# Arrhenius parameters of vacancy self-diffusion

Self-diffusion by vacancies requires an empty neighbouring site and a thermally activated jump into it. Each requirement contributes an enthalpy and an entropy to the diffusion coefficient. For a cubic crystal with lattice parameter $a$ the result is

$$D=f\,g\,a^2\nu\,\exp\!\left(\frac{S_F+S_M}{k}\right)\exp\!\left(-\frac{H_F+H_M}{kT}\right).$$

Here $k$ is the Boltzmann constant, $T$ the temperature, $\nu$ an attempt frequency, $g$ a geometric factor and $f$ the correlation factor. The subscripts $F$ and $M$ denote vacancy formation and migration. Enthalpies and entropies are counted per vacancy or per jump, not per mole.

## Premises and conventions

1. The crystal is a pure element with the simple cubic (sc), body-centred cubic (bcc), face-centred cubic (fcc) or diamond structure. The parameter $a$ is the edge of the conventional cubic cell.
2. Atoms move by exchange with single vacancies on nearest-neighbour sites. Vacancies are in thermal equilibrium, dilute and non-interacting.
3. $D$ is the tracer diffusion coefficient, defined by $\langle R^2\rangle=6Dt$ at long times $t$, where $\mathbf R$ is the displacement of a marked atom. The marked atom jumps at the same rate as the others.
4. Nuclear motion is classical, and each crossing of the saddle towards the vacancy completes one jump.
5. The pressure is fixed. Over the temperature range considered, $a$, $\nu$, $S_F$ and $S_M$ are constant. Since $(\partial H/\partial T)_p=T(\partial S/\partial T)_p$, the enthalpies $H_F$ and $H_M$ are then constant too.

## Step 1: the vacancy fraction

Let $N$ atoms and $n$ vacancies occupy $N+n$ sites. Creating one vacancy at a specified site changes the Gibbs energy by $G_F=H_F-TS_F$. This quantity leaves out the entropy of choosing the sites, which is added separately:

$$G(n)=G(0)+nG_F-kT\ln\frac{(N+n)!}{N!\,n!}.$$

For large $N$ and $n$, Stirling's formula turns the logarithm into

$$(N+n)\ln(N+n)-N\ln N-n\ln n .$$

Its derivative with respect to $n$ is $\ln[(N+n)/n]$. Equilibrium requires $\partial G/\partial n=0$, so

$$G_F+kT\ln\frac{n}{N+n}=0 .$$

The fraction of vacant sites is therefore

$$c=\frac{n}{N+n}=\exp\!\left(\frac{S_F}{k}\right)\exp\!\left(-\frac{H_F}{kT}\right).$$

## Step 2: the rate of one exchange

Consider an atom beside a vacancy. Let $x$ be a linear combination of atomic displacements that leads from the initial well at $x=0$ to the saddle at $x=x^*$. Let $m$ be the constant effective mass of this coordinate. All other coordinates are averaged over, and $G(x)$ is defined by the equilibrium probability density, which is proportional to $\exp[-G(x)/kT]$.

The rate $w$ is the equilibrium flux through $x^*$ towards the vacancy, divided by the population of the well. The velocity $v=\dot x$ has a Maxwell distribution, so the forward flux per unit density is

$$\int_0^\infty v\sqrt{\frac{m}{2\pi kT}}\;e^{-mv^2/2kT}\,dv=\sqrt{\frac{kT}{2\pi m}} .$$

The well is taken as harmonic, $G(x)=G(0)+\tfrac12m\omega^2x^2$, and its Gaussian weight is integrated over all $x$:

$$\int_{-\infty}^{\infty}e^{-m\omega^2x^2/2kT}\,dx=\sqrt{\frac{2\pi kT}{m\omega^2}} .$$

With $G_M=G(x^*)-G(0)$, the quotient is

$$w=\frac{\sqrt{kT/2\pi m}\;e^{-G_M/kT}}{\sqrt{2\pi kT/m\omega^2}}=\frac{\omega}{2\pi}\,e^{-G_M/kT}.$$

The effective mass and the temperature cancel from the prefactor. Setting $\nu=\omega/2\pi$ and $G_M=H_M-TS_M$ gives

$$w=\nu\exp\!\left(\frac{S_M}{k}\right)\exp\!\left(-\frac{H_M}{kT}\right).$$

## Step 3: from jumps to a diffusion coefficient

An atom has $Z$ nearest neighbours at distance $d$. Each neighbouring site is vacant with probability $c$, and an exchange with a vacancy there has rate $w$. The mean jump rate of the atom is therefore

$$\Gamma=Zcw .$$

After $M=\Gamma t$ jumps $\mathbf r_i$, all of length $d$, the mean square displacement is

$$\langle R^2\rangle=Md^2+2\sum_{i<j}\langle\mathbf r_i\cdot\mathbf r_j\rangle=fMd^2 .$$

This defines $f$ in the limit of large $M$. Comparison with $\langle R^2\rangle=6Dt$ yields

$$D=\frac{f}{6}\,d^2\Gamma=f\,\frac{Zd^2}{6}\,cw=f\,g\,a^2cw,\qquad g=\frac{Zd^2}{6a^2}.$$

The geometric factor follows from the neighbour shells:

| Structure | $Z$ | $d^2/a^2$ | $g$ |
|---|---|---|---|
| sc | 6 | 1 | 1 |
| bcc | 8 | 3/4 | 1 |
| fcc | 12 | 1/2 | 1 |
| diamond | 4 | 3/16 | 1/8 |

## Step 4: the correlation factor

### Reduction to one angle

Immediately after a jump, the vacancy lies on the site that the marked atom has just left. The next jump is thus correlated with the last one. Let $\tau=\langle\cos\theta\rangle$, where $\theta$ is the angle between two successive jumps.

In these four structures the jump direction is a rotation axis of order two or higher. The components of the mean next jump perpendicular to that axis cancel, so the mean next jump is $\tau$ times the last jump. The last jump also fixes the position of the vacancy relative to the marked atom, and earlier jumps add no further information. Repeating the argument $j$ times gives a mean cosine $\tau^j$ between jumps $i$ and $i+j$. For $M\to\infty$,

$$f=1+2\sum_{j=1}^{\infty}\tau^j=\frac{1+\tau}{1-\tau}.$$

### The walk of the vacancy

Put the marked atom at the origin and its neighbours at $\mathbf s_1,\dots,\mathbf s_Z$, with unit vectors $\hat{\mathbf s}_l=\mathbf s_l/d$. The vacancy starts at a neighbour $\mathbf s$, so the last atomic jump had direction $-\hat{\mathbf s}$. Let $u(\mathbf s_l)$ be the mean number of visits of the vacancy to $\mathbf s_l$ before it first steps to the origin. From $\mathbf s_l$ it takes that step with probability $1/Z$, and the atom then jumps along $\hat{\mathbf s}_l$. Hence

$$\tau=-\frac1Z\sum_l(\hat{\mathbf s}\cdot\hat{\mathbf s}_l)\,u(\mathbf s_l).$$

If the vacancy escapes without returning, the next one arrives from a random direction and contributes zero to the mean cosine.

Now compare with a free walk that continues after reaching the origin. Let $V(\mathbf x|\mathbf y)$ be its mean number of visits to $\mathbf x$ when it starts at $\mathbf y$, and let $p_0$ be the probability that it ever reaches the origin from $\mathbf s$. Splitting the visits at the first arrival gives

$$V(\mathbf s_l|\mathbf s)=u(\mathbf s_l)+p_0V(\mathbf s_l|\mathbf 0).$$

By symmetry $V(\mathbf s_l|\mathbf 0)$ is the same for all $l$, and $\sum_l\hat{\mathbf s}_l=0$. The last term drops out of $\tau$, so $u$ may be replaced by $V$.

Let $\lambda(\mathbf q)=Z^{-1}\sum_l e^{i\mathbf q\cdot\mathbf s_l}$, and let angle brackets with subscript $q$ denote an average over the Brillouin zone. For sc, bcc and fcc, the probability of being at $\mathbf x$ after $n$ free steps is $\langle\lambda^n e^{i\mathbf q\cdot(\mathbf x-\mathbf s)}\rangle_q$. Summing over $n$ with a factor $z^n$, $z<1$, and then letting $z\to1$ gives

$$V(\mathbf x|\mathbf s)=\left\langle\frac{e^{i\mathbf q\cdot(\mathbf x-\mathbf s)}}{1-\Lambda}\right\rangle_q,\qquad \Lambda=\lambda .$$

In diamond the neighbours of an atom belong to the other sublattice. The vacancy returns to that sublattice after an even number of steps, and each pair of steps contributes $\lambda^*\lambda$. The same formula then holds with $\Lambda=|\lambda|^2$.

All starting neighbours are equivalent. Averaging over them produces

$$\tau=-\frac1{Z^2}\left\langle\frac{\left|\sum_l\hat{\mathbf s}_l e^{i\mathbf q\cdot\mathbf s_l}\right|^2}{1-\Lambda}\right\rangle_q .$$

### Diamond

Two different bond directions have scalar product $-1/3$. Therefore

$$\left|\sum_l\hat{\mathbf s}_l e^{i\mathbf q\cdot\mathbf s_l}\right|^2=\frac43\cdot4-\frac13\,|4\lambda|^2=\frac{16}{3}\left(1-|\lambda|^2\right).$$

The denominator cancels, which leaves $\tau=-1/3$ and $f=1/2$.

### The other three structures

Write $c_i=\cos\phi_i$, with $\phi_i=q_ia$ for sc and $\phi_i=q_ia/2$ for bcc and fcc. Averages over the Brillouin zone become averages over a full period of each $\phi_i$. Inserting the neighbour vectors, and using the equivalence of the three axes, gives

$$\tau_{\rm sc}=-\left\langle\frac{\sin^2\phi_1}{3-c_1-c_2-c_3}\right\rangle,\qquad
\tau_{\rm bcc}=-\left\langle\frac{\sin^2\phi_1\,c_2^2c_3^2}{1-c_1c_2c_3}\right\rangle,$$

$$\tau_{\rm fcc}=-\frac12\left\langle\frac{\sin^2\phi_1\,(c_2+c_3)^2}{3-c_1c_2-c_2c_3-c_3c_1}\right\rangle .$$

Each denominator has the form $A-Bc_1$, where $A$ and $B$ do not depend on $\phi_1$ and $A>|B|$ except at isolated points. The identity

$$B^2\sin^2\phi_1=(A-Bc_1)(A+Bc_1)-(A^2-B^2)$$

and the standard average $\langle(A-Bc_1)^{-1}\rangle_{\phi_1}=(A^2-B^2)^{-1/2}$ lead to

$$\left\langle\frac{B^2\sin^2\phi_1}{A-Bc_1}\right\rangle_{\phi_1}=A-\sqrt{A^2-B^2}.$$

The pairs $(A,B)$ are $(3-c_2-c_3,\,1)$ for sc, $(1,\,c_2c_3)$ for bcc and $(3-c_2c_3,\,c_2+c_3)$ for fcc. Since $c_2$, $c_3$ and $c_2c_3$ average to zero,

$$\tau_{\rm sc}=-3+\left\langle\sqrt{(3-c_2-c_3)^2-1}\right\rangle,$$

$$\tau_{\rm bcc}=-1+\left\langle\sqrt{1-c_2^2c_3^2}\right\rangle,$$

$$\tau_{\rm fcc}=-\frac32+\frac12\left\langle\sqrt{(3-c_2c_3)^2-(c_2+c_3)^2}\right\rangle .$$

Numerical integration over the two remaining angles gives:

| Structure | $\tau$ | $f=(1+\tau)/(1-\tau)$ |
|---|---|---|
| sc | −0.210 | 0.653 |
| bcc | −0.158 | 0.727 |
| fcc | −0.123 | 0.781 |
| diamond | $-1/3$ | 1/2 |

The negative $\tau$ expresses a preference for reversing the last jump, which makes $f$ smaller than one.

## Step 5: the Arrhenius parameters

Inserting $c$ and $w$ into $D=fga^2cw$ gives the formula stated at the start. The activation energy is defined by the slope of $\ln D$ against $1/T$:

$$Q=-k\,\frac{\partial\ln D}{\partial(1/T)}=kT^2\frac{\partial\ln D}{\partial T}.$$

Under premise 5 the enthalpy exponential is the sole temperature-dependent factor. Therefore

$$\boxed{D=D_0e^{-Q/kT},\qquad Q=H_F+H_M,\qquad D_0=f\,g\,a^2\nu\exp\!\left(\frac{S_F+S_M}{k}\right)}$$

At fixed $H_F$ and $H_M$, the entropies, the structure and the attempt frequency affect $D_0$ but not $Q$. A measured pair $(D_0,Q)$ fixes the sums $S_F+S_M$ (once $f$, $g$, $a$ and $\nu$ are known) and $H_F+H_M$, but not their separate terms.

## Illustration: a model for tungsten at high temperature

Self-diffusion in tungsten near 2000 K is represented here by a model bcc metal. Its structure and all its parameters are assumed, so the results belong to the model and are not data for tungsten.

| Assumed parameter | Value |
|---|---|
| $a$ | 0.32 nm |
| $\nu$ | 6 × 10¹² s⁻¹ |
| $H_F$ | 3.5 eV |
| $H_M$ | 1.8 eV |
| $S_F/k$ | 2 |
| $S_M/k$ | 1 |

**Arrhenius parameters.** The activation energy is $Q=H_F+H_M=$ 5.30 eV. With $g=1$ and $f=$ 0.727, the prefactor is $D_0=$ 8.97 × 10⁻⁶ m²/s.

**Jump rates at 2000 K.** The vacancy fraction is $c=$ 1.12 × 10⁻⁸, far below one, as the dilute premise requires. An atom beside a vacancy exchanges with it at the rate $w=$ 4.75 × 10⁸ s⁻¹. Averaged over all time, with and without a neighbouring vacancy, an atom makes $\Gamma=8cw=$ 42.5 jumps per second.

**Diffusion coefficient.** With $d^2=3a^2/4$, the jump formula $D=fd^2\Gamma/6$ gives $D=$ 3.96 × 10⁻¹⁹ m²/s. The Arrhenius form $D_0e^{-Q/kT}$ gives the same value. Over 3600 s the root-mean-square displacement $\sqrt{6Dt}$ is 92.5 nm.

**Slope.** The same calculation at two neighbouring temperatures gives:

| $T$ (K) | $D$ (m²/s) |
|---|---|
| 1900 | 7.85 × 10⁻²⁰ |
| 2000 | 3.96 × 10⁻¹⁹ |
| 2100 | 1.71 × 10⁻¹⁸ |

From the first and last rows,

$$Q=\frac{k\ln(D_{\rm last}/D_{\rm first})}{1/T_{\rm first}-1/T_{\rm last}},$$

which evaluates to 5.30 eV and recovers $H_F+H_M$.

The diffusion coefficient $D$ of the model metal is plotted on a logarithmic scale against inverse temperature, for the tabulated parameters and with either $S_F/k$ or $H_M$ raised to the value in the legend while all other parameters stay fixed. The larger entropy shifts the straight line upwards without changing its slope, so only $D_0$ changes. The larger migration enthalpy makes the line steeper, because it raises $Q$.

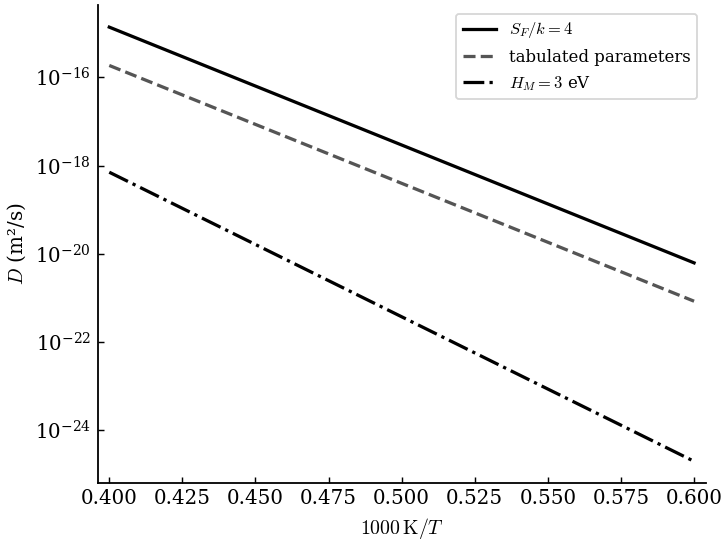

